## Appendix: Which tilt lets current polarity select a state

**Model and conventions.** A wedge-shaped CoFeB dot on Ta is treated as a uniaxial macrospin with unit magnetization $\mathbf m$ and no applied field. Its easy axis is tilted by $\theta=$ 2° from the film normal $z$ toward $y$:

$$\mathbf n=(0,\sin\theta,\cos\theta).$$

In-plane current at angle $\psi$ from $x$ injects spins along $\mathbf p=(-\sin\psi,\cos\psi,0)$. Current along $x$ therefore has the tilt toward its spin axis. With $\gamma>0$, damping $\alpha>0$ and anisotropy field $B_K>0$,

$$\dot{\mathbf m}=-\gamma B_K(\mathbf m\cdot\mathbf n)\,\mathbf m\times\mathbf n+\gamma b\,\mathbf m\times(\mathbf p\times\mathbf m)+\alpha\,\mathbf m\times\dot{\mathbf m}.$$

The damping-like amplitude $b$ reverses with the current; let $\sigma=\operatorname{sgn}b$.

### Wrong attempt

*This argument is wrong.*

1. A strong, long pulse brings $\mathbf m$ to $\sigma\mathbf p$.
2. The tilt breaks the symmetry of the dot, so $\mathbf m\cdot\mathbf n=\sigma\sin\theta$ at the end of the pulse.
3. This sign decides the well into which $\mathbf m$ relaxes.
4. Hence polarity selects the state for every in-plane current direction, including current along $y$.

### Symptom

For current along $y$, $\mathbf p=-\hat{\mathbf x}$. A half-turn $R$ about $x$ leaves $\mathbf p$ unchanged and sends $\mathbf n$ to $-\mathbf n$. The anisotropy term is even in $\mathbf n$, and rotations preserve cross products, so $R$ maps solutions to solutions under the same pulse $b(t)$.

If the start $+\mathbf n$ leads to $\mathbf m(t)$, the start $-\mathbf n$ leads to $R\mathbf m(t)$, and

$$(R\mathbf m)\cdot\mathbf n=\mathbf m\cdot(R\mathbf n)=-\mathbf m\cdot\mathbf n.$$

Unless $\mathbf m\cdot\mathbf n=0$ at the end of the pulse, the two starts end on opposite sides, whereas the attempt puts both in the same well.

### Faulty line

Line 2 takes the size of the tilt for its component along the spin axis. The correct overlap is

$$\mathbf m\cdot\mathbf n=\sigma\,\mathbf p\cdot\mathbf n=\sigma\sin\theta\cos\psi .$$

### Mended derivation

For general $\psi$, the half-turn about $\mathbf p$ gives

$$R\mathbf n=2(\mathbf p\cdot\mathbf n)\mathbf p-\mathbf n .$$

For $0<\theta<90^\circ$, the two easy directions are exchanged if and only if $\mathbf p\cdot\mathbf n=0$, that is, $\cos\psi=0$. Polarity then cannot select a state, whatever the pulse.

For $\cos\psi\ne0$, take the limit $B_K/|b|\to0$ during the pulse. Solving the equation of motion for $\dot{\mathbf m}$ and projecting on $\mathbf p$ gives

$$\frac{d(\mathbf m\cdot\mathbf p)}{dt}=\frac{\gamma b}{1+\alpha^2}\left[1-(\mathbf m\cdot\mathbf p)^2\right].$$

Both starts $\pm\mathbf n$ have $|\mathbf m\cdot\mathbf p|<1$, so a long pulse takes both to $\sigma\mathbf p$. After the pulse, $b=0$ and $u=\mathbf m\cdot\mathbf n$ obeys

$$\dot u=\frac{\alpha\gamma B_K}{1+\alpha^2}\,u(1-u^2).$$

The sign of $u$ is preserved and $|u|$ grows to 1. The final state is therefore

$$\mathbf m_{\rm final}=\operatorname{sgn}(b\,\mathbf p\cdot\mathbf n)\,\mathbf n .$$

A tilt toward the spin axis thus permits selection by polarity; a tilt purely toward the current does not.

### Size of the error

| Current direction | Claimed $\lvert\mathbf m\cdot\mathbf n\rvert$ at $\sigma\mathbf p$ | Correct value |
|---|---|---|
| $x$ | 0.0349 | 0.0349 |
| $y$ | 0.0349 | 0 |

For current along $y$, the whole claimed overlap of 0.0349 is spurious. Consider any pulse after which $\mathbf m$ relaxes into a well. Exactly one of the two starts reaches the commanded well, so with equally frequent starts the write-error probability is 1/2, where the attempt promises 0.

The claimed and the correct overlap $\mathbf m\cdot\mathbf n$ at $\sigma\mathbf p$ are plotted against the current angle $\psi$, for $\sigma=+1$ and $\theta=$ 2°. They agree for current along $+x$, but the correct overlap falls to zero for current along $y$ and is negative beyond it, where the same sign of $b$ selects the opposite well.

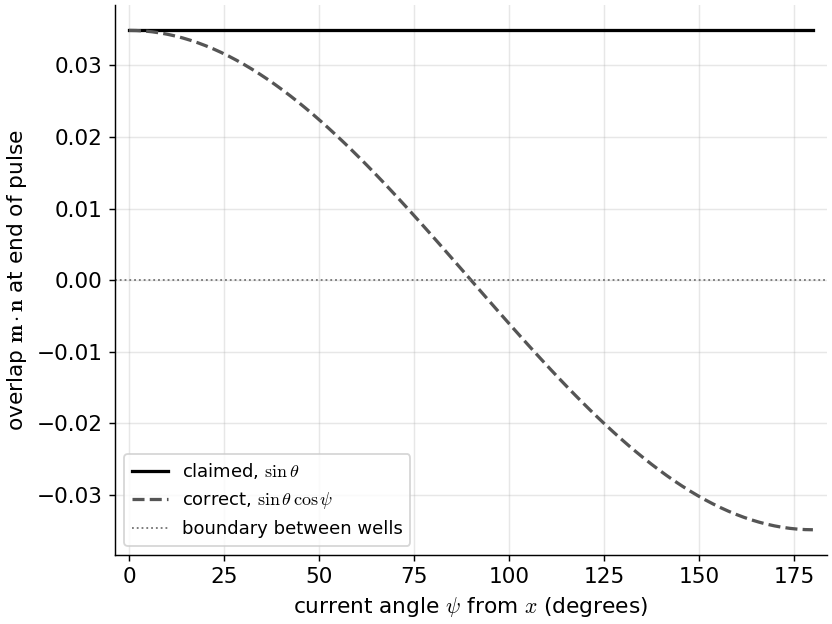

